# A longer drain extension stretches the voltage scale of hot-carrier damage

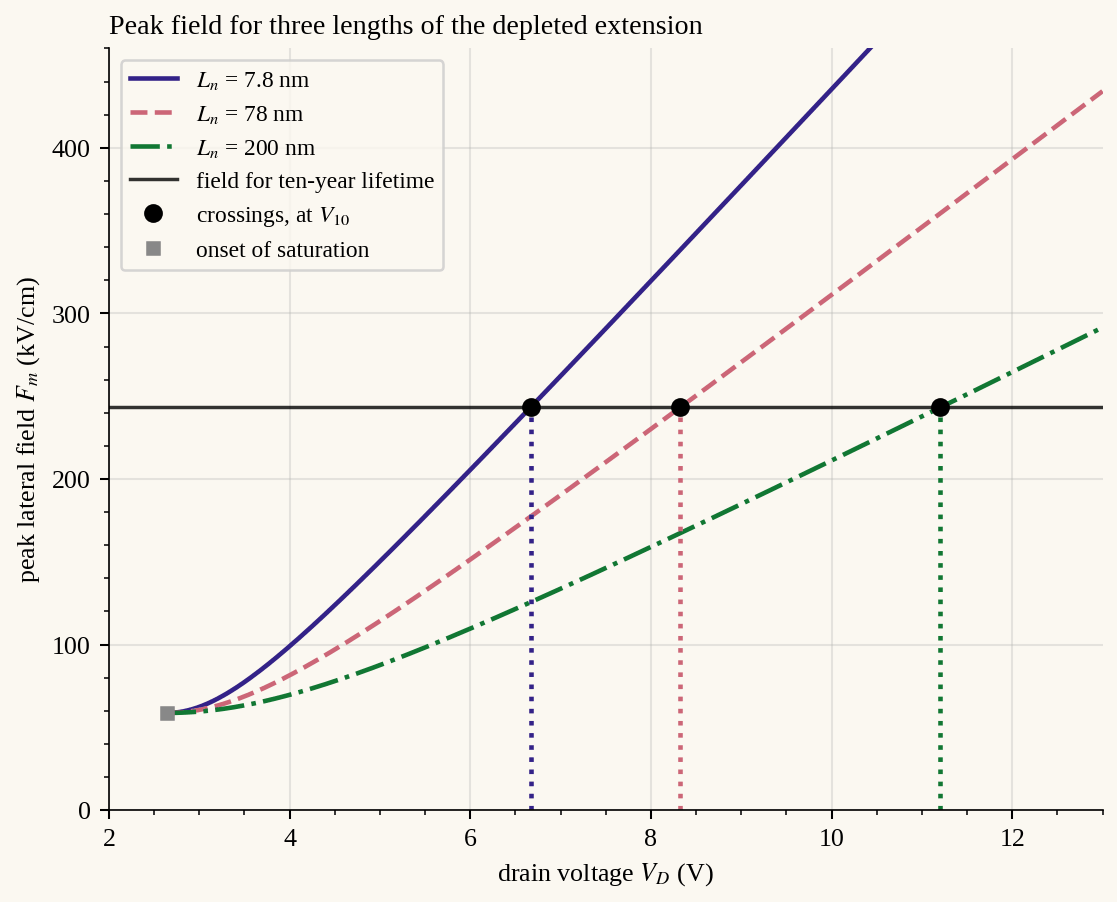

**Figure 1.** Peak lateral field $F_m$ against drain voltage $V_D$ for a model silicon n-channel transistor with a lightly doped, depleted drain extension of length $L_n$. The curves come from a pseudo-two-dimensional field model; the horizontal line marks the field at which a lucky-electron model gives a hot-carrier lifetime of ten years. Grey square: onset of velocity saturation. Black circles: ten-year drain voltages $V_{10}$, carried down to the voltage axis by dotted lines. The channel is 1.1 µm long and the gate voltage is 4.9 V. Material parameters are representative of silicon and are not fitted to a particular device.

## One curve, three stretches

All three curves leave the same grey square. There, electrons at the drain end of the channel just reach their saturation velocity. The field needed for this, $F_\mathrm{sat}$, depends on the mobility and the saturation velocity, so the extension has no influence on it. The voltage at the square, $V_\mathrm{sat} \approx 2.6$ V, is likewise set by the channel and the gate. Any further drain voltage is dropped in a short region near the drain, and the curves separate according to the length available for that drop:

$$F_m=\sqrt{\left(\frac{V_D-V_\mathrm{sat}}{\ell+L_n}\right)^2+F_\mathrm{sat}^2}.$$

Here $\ell$ is the length over which the field would rise without any extension. It is set by the oxide thickness and the depth of the drain junction.

The two terms explain the bend in each curve. Close to the square, $F_\mathrm{sat}$ dominates and the field hardly responds to voltage. Further right, the first term takes over and the curve approaches a straight line of slope $1/(\ell+L_n)$. Because $L_n$ enters only through the ratio of excess voltage to length, the three curves are one shape, stretched horizontally away from the grey square by different amounts.

The stretch can be measured along the grid line at 200 kV/cm. The solid curve crosses it near 5.9 V and the dash-dotted curve near 9.6 V, which lie 3.3 V and 7.0 V to the right of the square. The ratio is about 2.1, and the outer two black circles give the same ratio at their own height. The extension, however, has grown from 7.8 to 200 nm, a factor of 26. The difference reveals the hidden length $\ell$:

$$\frac{\ell+200\ \mathrm{nm}}{\ell+7.8\ \mathrm{nm}}\approx 2.1
\quad\Rightarrow\quad \ell\approx 170\ \mathrm{nm},$$

close to the 163 nm used in the model. Even the transistor with almost no extension therefore spreads its voltage over a considerable distance, and the extension adds to that distance.

## From field to lifetime

The horizontal line turns field into lifetime. In the lucky-electron picture, damage at the oxide interface requires an electron to gain 3.7 eV without a collision, while its mean free path is only 7.1 nm. A stronger field shortens the run it needs, and the chance of completing the run depends exponentially on its length.

The effect is visible at $V_D = 11$ V. The dashed curve there stands near 350 kV/cm, so an electron needs a free run of about 106 nm, or 15 mean free paths. The dash-dotted curve lies just under the ten-year line, near 240 kV/cm, and the run grows to about 154 nm, or 22 mean free paths. Seven additional free paths make a lucky run rarer by a factor of $e^7$, roughly one thousand. The calculated lifetimes are about five days and sixteen years, respectively, although the fields differ by a factor of only about 1.5.

One horizontal line serves all three transistors because the model's drain current is fixed by the channel and the gate voltage, independently of $L_n$. A real extension also adds series resistance, which this comparison leaves out.

The black circles now give a design rule. Moving from one circle to the next keeps the peak field constant, so the excess voltage must grow in proportion to $\ell+L_n$. Each added nanometre of extension then raises the permitted voltage by

$$\frac{\Delta V_{10}}{\Delta L_n}=\sqrt{F_{10}^2-F_\mathrm{sat}^2}
\approx\sqrt{243^2-59^2}\ \mathrm{kV/cm}
\approx 24\ \mathrm{mV/nm},$$

where $F_{10}$ is the height of the ten-year line. Lengthening the extension from 78 to 200 nm should thus gain $122\ \mathrm{nm}\times 24\ \mathrm{mV/nm}\approx 2.9$ V, which can be checked against the feet of the two right-hand dotted lines. The height of the horizontal line thus sets the horizontal spacing of the circles: the ten-year field, slightly reduced by $F_\mathrm{sat}$, is the voltage that each unit of added length can carry.

The calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
